# Lower bound on the energy of jellium

## Model and conventions

Let $\Omega$ be a bounded open region of three-dimensional space, with volume $V$. It contains $N$ nonrelativistic electrons of mass $m$ and spin 1/2, and a rigid positive background whose number density $\rho_b$ equals $n=N/V$ inside $\Omega$ and zero outside. The system is therefore neutral. There is no external field.

Write $e^2=q_e^2/(4\pi\varepsilon_0)$, where $q_e$ is the elementary charge. The Bohr radius is $a_B=\hbar^2/(me^2)$, and the rydberg is $\mathrm{Ry}=e^2/(2a_B)=\hbar^2/(2ma_B^2)$. The density fixes the radius $r_0$, the density parameter $r_s$, the Fermi wave number $k_F$ and the Fermi energy $E_F$ through

$$\frac{4\pi}{3}r_0^3\,n=1,\qquad r_0=r_sa_B,\qquad k_F=(3\pi^2n)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m}. \tag{1}$$

For finite $N$ these relations serve as definitions. For two real densities $f$ and $g$, define the Coulomb form

$$D(f,g)=e^2\iint\frac{f(\mathbf x)\,g(\mathbf y)}{|\mathbf x-\mathbf y|}\,d^3x\,d^3y .$$

Integrals without a stated domain run over all space. The Hamiltonian is $H=T+U$, with $T=-(\hbar^2/2m)\sum_i\nabla_i^2$ and

$$U=\sum_{i<j}\frac{e^2}{|\mathbf x_i-\mathbf x_j|}-\sum_i e^2\int\frac{\rho_b(\mathbf y)}{|\mathbf x_i-\mathbf y|}\,d^3y+\frac12D(\rho_b,\rho_b). \tag{2}$$

The three terms are the repulsion of the electrons, their attraction to the background and the self-energy of the background.

A wave function $\Psi$ is called admissible if it is normalised, is antisymmetric under exchange of the positions and spins of any two electrons, and obeys the hard-wall condition. This condition means that $\Psi$ vanishes at the walls, so that its continuation by zero outside $\Omega$ has a square-integrable gradient over all space. The ground-state energy $E$ is the infimum of $\langle H\rangle$ over admissible states.

## Statement

**Potential energy (Lieb–Narnhofer bound).** For every configuration of the electrons,

$$U\ge-\frac{9}{10}\,\frac{Ne^2}{r_sa_B}. \tag{3}$$

**Kinetic energy (Berezin–Li–Yau inequality).** For every admissible state,

$$\langle T\rangle\ge\frac35NE_F. \tag{4}$$

**Total energy.** For every admissible state,

$$\frac{\langle H\rangle}{N}\ge\frac EN\ge\left(\frac{A}{r_s^2}-\frac{B}{r_s}\right)\mathrm{Ry},\qquad A=\frac35\left(\frac{9\pi}{4}\right)^{2/3},\qquad B=\frac95 . \tag{5}$$

Numerically, $A$ is 2.2099 and $B$ is 1.8. Under the premises above, the inequalities hold for every $N\ge1$, every shape of $\Omega$, every $r_s>0$ and every spin state.

## Proof of the potential bound

The proof replaces each point charge by a uniformly charged ball, uses the positivity of the Coulomb energy of the resulting density, and bounds the change that the replacement makes.

### Step 1. The Coulomb form is positive

Let $f$ be bounded and vanish outside a bounded region; it may take either sign. Its potential $\phi(\mathbf x)=\int f(\mathbf y)\,|\mathbf x-\mathbf y|^{-1}d^3y$ obeys Poisson's equation $-\nabla^2\phi=4\pi f$. Integration by parts gives

$$D(f,f)=e^2\int f\phi\,d^3x=\frac{e^2}{4\pi}\int|\nabla\phi|^2\,d^3x\ge0. \tag{6}$$

The surface term vanishes because, on a sphere of large radius $R$, the product $\phi\nabla\phi$ falls at least as fast as $R^{-3}$ while the area grows as $R^2$.

### Step 2. A uniformly charged ball

Let $\mu$ be the density equal to $3/(4\pi a^3)$ inside a ball of radius $a$ about the origin and zero outside. Its integral is one, and the radius $a>0$ is free for now. By Newton's shell theorem, a uniform spherical shell of unit weight and radius $s$ has the potential $1/\max(r,s)$ at distance $r$ from its centre. The potential $v(r)$ of the ball is thus $1/r$ for $r\ge a$. For $r<a$, adding the inner and outer shells gives

$$v(r)=\frac1r\,\frac{r^3}{a^3}+\int_r^a\frac{3s^2}{a^3}\,\frac{ds}{s}=\frac{3a^2-r^2}{2a^3}. \tag{7}$$

The difference $w(r)=1/r-v(r)$ between the potentials of the point and the ball is zero for $r\ge a$. For $r<a$ it factorises:

$$w(r)=\frac{2a^3-3a^2r+r^3}{2a^3r}=\frac{(a-r)^2(2a+r)}{2a^3r}\ge0. \tag{8}$$

Hence $v(r)\le1/r$ at every distance. The integral of the difference is

$$\int w\,d^3x=4\pi\int_0^a\left(r-\frac{3r^2}{2a}+\frac{r^4}{2a^3}\right)dr=\frac{2\pi}{5}a^2, \tag{9}$$

and the self-energy of the ball is

$$\frac12D(\mu,\mu)=\frac{e^2}{2}\int_0^a\frac{3r^2}{a^3}\,\frac{3a^2-r^2}{2a^3}\,dr=\frac{3e^2}{5a}. \tag{10}$$

### Step 3. Comparison of points and balls

Centre a ball on each electron by setting $\mu_i(\mathbf x)=\mu(\mathbf x-\mathbf x_i)$. The balls may overlap one another and may extend beyond $\Omega$.

For a pair of electrons, two applications of $v(r)\le1/r$ give

$$\begin{aligned}D(\mu_i,\mu_j)&=e^2\int\mu_i(\mathbf x)\,v(|\mathbf x-\mathbf x_j|)\,d^3x\le e^2\int\frac{\mu_i(\mathbf x)}{|\mathbf x-\mathbf x_j|}\,d^3x\\&=e^2\,v(|\mathbf x_i-\mathbf x_j|)\le\frac{e^2}{|\mathbf x_i-\mathbf x_j|}.\end{aligned} \tag{11}$$

Two balls therefore repel with no more energy than two points at their centres.

For an electron and the background, the attraction of the point exceeds that of the ball in magnitude by

$$W_i=e^2\int\frac{\rho_b(\mathbf y)}{|\mathbf x_i-\mathbf y|}\,d^3y-D(\mu_i,\rho_b)=ne^2\int_\Omega w(|\mathbf y-\mathbf x_i|)\,d^3y\le\frac{2\pi}{5}ne^2a^2. \tag{12}$$

The last inequality follows from (8) and (9): since $w\ge0$, extending the integral from $\Omega$ to all space cannot decrease it.

### Step 4. Completing the square

Take $f=\sum_i\mu_i-\rho_b$, the density of the balls minus that of the background. The form $D$ is bilinear and symmetric, and each of the $N$ self-energies is given by (10), so

$$\frac12D(f,f)=\sum_{i<j}D(\mu_i,\mu_j)+\frac{3Ne^2}{5a}-\sum_iD(\mu_i,\rho_b)+\frac12D(\rho_b,\rho_b).$$

Subtracting this from (2) removes the self-energy of the background and leaves the identity

$$U=\frac12D(f,f)+\sum_{i<j}\left[\frac{e^2}{|\mathbf x_i-\mathbf x_j|}-D(\mu_i,\mu_j)\right]-\sum_iW_i-\frac{3Ne^2}{5a}. \tag{13}$$

The first term is nonnegative by (6), and each bracket is nonnegative by (11). Dropping them and using (12) gives, for every $a>0$,

$$U\ge-Ne^2\left(\frac{3}{5a}+\frac{2\pi}{5}na^2\right). \tag{14}$$

### Step 5. The best radius

Put $a=tr_0$ and use $n=3/(4\pi r_0^3)$. The right side of (14) becomes $-Ne^2b(t)/r_0$, where

$$b(t)=\frac{3}{5t}+\frac{3t^2}{10}=\frac9{10}+\frac{3(t-1)^2(t+2)}{10t}. \tag{15}$$

The last fraction is nonnegative for $t>0$ and vanishes at $t=1$. The strongest of the bounds (14) is therefore obtained for $a=r_0=r_sa_B$, when each ball has the same density as the background. With $b(1)=9/10$ this proves (3).

## Proof of the kinetic bound

### Step 6. The Pauli principle limits the momentum distribution

For any real wave vector $\mathbf k$ and spin projection $\sigma$, consider the orbital of spin $\sigma$ that equals $V^{-1/2}e^{i\mathbf k\cdot\mathbf x}$ in $\Omega$ and zero outside. Its annihilation operator $c_{\mathbf k\sigma}$ acts on an antisymmetric state as

$$(c_{\mathbf k\sigma}\Psi)(2,\dots,N)=\sqrt{\frac NV}\int_\Omega e^{-i\mathbf k\cdot\mathbf x}\,\Psi(\mathbf x\sigma,2,\dots,N)\,d^3x, \tag{16}$$

where $2,\dots,N$ stand for the positions and spins of the other electrons. The occupation of the orbital is $p_\sigma(\mathbf k)=\|c_{\mathbf k\sigma}\Psi\|^2$. Because the orbital is normalised, the fermion anticommutation relation reads $c_{\mathbf k\sigma}^\dagger c_{\mathbf k\sigma}+c_{\mathbf k\sigma}c_{\mathbf k\sigma}^\dagger=1$. Its expectation value gives $p_\sigma(\mathbf k)=1-\|c_{\mathbf k\sigma}^\dagger\Psi\|^2$, and so

$$0\le p_\sigma(\mathbf k)\le1. \tag{17}$$

This argument treats one orbital at a time and requires no orthogonality between different $\mathbf k$.

The integral in (16) is the Fourier transform, in the first position, of $\Psi$ continued by zero. By the hard-wall condition the gradient of this continuation is square-integrable, and its transform is $i\mathbf k$ times that of $\Psi$. By antisymmetry, each electron contributes equally to $\langle T\rangle$. Plancherel's theorem, applied to $\Psi$ and to its gradient, then gives

$$V\sum_\sigma\int\frac{d^3k}{(2\pi)^3}\,p_\sigma(\mathbf k)=N,\qquad V\sum_\sigma\int\frac{d^3k}{(2\pi)^3}\,\frac{\hbar^2k^2}{2m}\,p_\sigma(\mathbf k)=\langle T\rangle. \tag{18}$$

### Step 7. The filled Fermi sphere minimises the kinetic energy

Let $p^0(k)$ equal one for $k<k_F$ and zero otherwise, for both spin projections. With $p^0$ in place of $p_\sigma$, the two expressions in (18) become

$$\frac{V}{\pi^2}\int_0^{k_F}k^2\,dk=\frac{Vk_F^3}{3\pi^2}=N,\qquad\frac{V}{\pi^2}\,\frac{\hbar^2}{2m}\int_0^{k_F}k^4\,dk=\frac{V\hbar^2k_F^5}{10\pi^2m}=\frac35NE_F. \tag{19}$$

At every $\mathbf k$,

$$\left(\frac{\hbar^2k^2}{2m}-E_F\right)\left[p_\sigma(\mathbf k)-p^0(k)\right]\ge0,$$

because by (17) both factors are nonpositive inside the Fermi sphere and both are nonnegative outside it. Integrate this inequality with the measure $V\,d^3k/(2\pi)^3$ and sum over $\sigma$. The terms proportional to $E_F$ cancel, since both distributions hold $N$ electrons. By (18) and (19), what remains is $\langle T\rangle-\tfrac35NE_F\ge0$, which proves (4).

## Proof of the total bound

Inequality (3) holds for every configuration, so it also holds for the average of $U$ with the probability density $|\Psi|^2$. Adding (4) gives

$$\frac{\langle H\rangle}{N}\ge\frac35E_F-\frac{9}{10}\,\frac{e^2}{r_0}. \tag{20}$$

From (1), $k_Fr_0=(9\pi/4)^{1/3}$. The definitions of $a_B$ and the rydberg then give

$$E_F=\left(\frac{9\pi}{4}\right)^{2/3}\frac{\mathrm{Ry}}{r_s^2},\qquad\frac{e^2}{r_0}=\frac{2}{r_s}\,\mathrm{Ry}.$$

Inserting these in (20) yields the coefficients $A$ and $B$. The right side of (20) does not depend on $\Psi$, so the inequality survives the infimum over admissible states. This proves (5).

## Consequences

**The constant in (3) is attained.** Let $\Omega$ be a ball of radius $r_0$ with one electron at its centre. The background is then $\mu$ with $a=r_0$, and (7) and (10) give

$$U=-\frac{3e^2}{2r_0}+\frac{3e^2}{5r_0}=-\frac{9e^2}{10r_0}.$$

No smaller constant can replace 9/10 in a bound on $U$ that covers all $N$ and all $\Omega$.

**A bound independent of density.** Completing the square in $1/r_s$ gives

$$\frac{A}{r_s^2}-\frac{B}{r_s}=A\left(\frac1{r_s}-\frac{1}{2}\,\frac{B}{A}\right)^2-\frac{1}{4}\,\frac{B^2}{A}.$$

Thus, at every density, $E/N$ is at least $-\frac{1}{4}(B^2/A)\,\mathrm{Ry}$, which is −0.3665 Ry. The right side of (5) takes this value where the square vanishes, at $r_s$ equal to 2.46. It is positive for $r_s$ below $A/B$, or 1.23, so the ground-state energy is positive in that range.

**A bound on the correlation energy.** Take as reference the Slater determinant of plane waves that fills the Fermi sphere in the infinite uniform gas. By (19), its kinetic energy per electron is $\tfrac35E_F$. With $z=k_Fr$ and the spherical Bessel functions $j_0(z)=\sin z/z$ and $j_1(z)=-j_0'(z)$, its density matrix for one spin projection is

$$\gamma(r)=\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf r}=\frac{3n}{2}\,\frac{j_1(z)}{z}.$$

By Wick's theorem, the pair density of this determinant is $n^2-2\gamma^2$. The term $n^2$ cancels against the two background terms of (2), leaving the exchange energy per electron

$$\varepsilon_x=-\frac{e^2}{n}\int\frac{\gamma(r)^2}{r}\,d^3r=-\frac{9\pi ne^2}{k_F^2}\int_0^\infty\frac{j_1(z)^2}{z}\,dz=-\frac{3e^2k_F}{4\pi}. \tag{21}$$

The last integral equals 1/4, because $(j_0^2+j_1^2)'=-4j_1^2/z$ and $j_0^2+j_1^2$ goes from one at the origin to zero at infinity. The reference, or Hartree–Fock, energy per electron is therefore

$$\varepsilon_{\mathrm{HF}}=\left(\frac{A}{r_s^2}-\frac{C}{r_s}\right)\mathrm{Ry},\qquad C=\frac{3}{2\pi}\left(\frac{9\pi}{4}\right)^{1/3}, \tag{22}$$

where $C$ is 0.9163. Subtracting (22) from (5) cancels the kinetic terms:

$$\frac EN-\varepsilon_{\mathrm{HF}}\ge-\frac{B-C}{r_s}\,\mathrm{Ry}. \tag{23}$$

For any sequence of systems at fixed $r_s$ along which $E/N$ converges as $N\to\infty$, define the correlation energy per electron as the limit of the left side. It obeys the same bound, with $B-C$ equal to 0.8837.

The energy per electron is plotted against $r_s$ for the lower bound (5) and for the Hartree–Fock state (22). The bound touches the density-independent value of −0.3665 Ry at $r_s$ equal to 2.46 and rises towards zero at lower densities. The gap between the two curves, $(B-C)/r_s$ in rydbergs, limits how far correlation can lower the energy and narrows as $r_s$ grows.

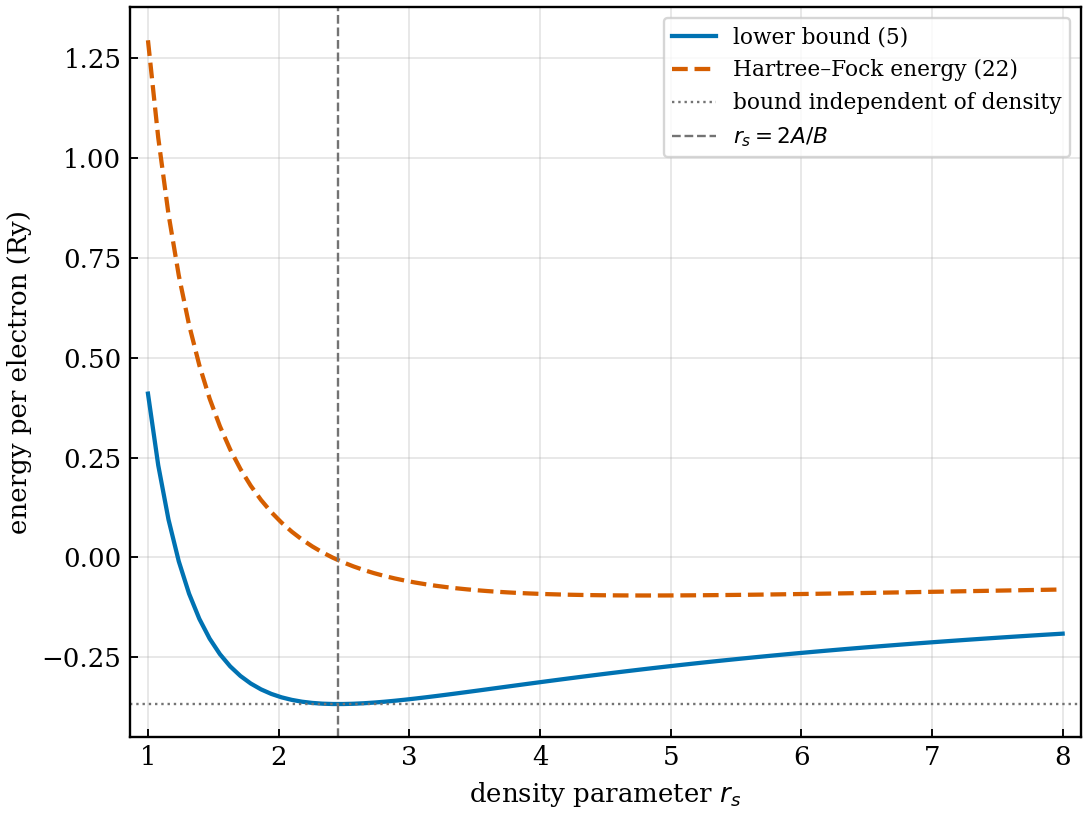

## Numerical illustration

Take jellium with an assumed density parameter $r_s$ of 2.07 as a model of the conduction electrons of aluminium; the results below are those of the model. By (1), the density is 1.82 × 10²³ cm⁻³, the Fermi wave number is 17.5 nm⁻¹ and the Fermi energy is 11.7 eV. The best smearing radius $r_0$ is 0.110 nm. The energies per electron, rounded to the figures shown, are:

| Quantity | Equation | Value in Ry | Value in eV |
|---|---|---|---|
| Lower bound on the kinetic energy | (4) | 0.5157 | 7.017 |
| Lower bound on the potential energy | (3) | -0.8696 | -11.831 |
| **Lower bound on the total energy** | (5) | -0.3538 | -4.814 |
| Exchange energy of the reference state | (21) | -0.4427 | -6.023 |
| Hartree–Fock energy | (22) | 0.0731 | 0.994 |
| Lower bound on the correlation energy | (23) | -0.4269 | -5.808 |

At this density, correlation can lower the energy by at most 5.808 eV per electron from the Hartree–Fock value. Since (5) holds state by state, it also bounds the mean value $\langle H\rangle/N$ that a variational Monte Carlo sampling of any admissible trial function estimates. Whatever the trial function, the number of electrons and the shape of the container, that mean value is at least -4.814 eV.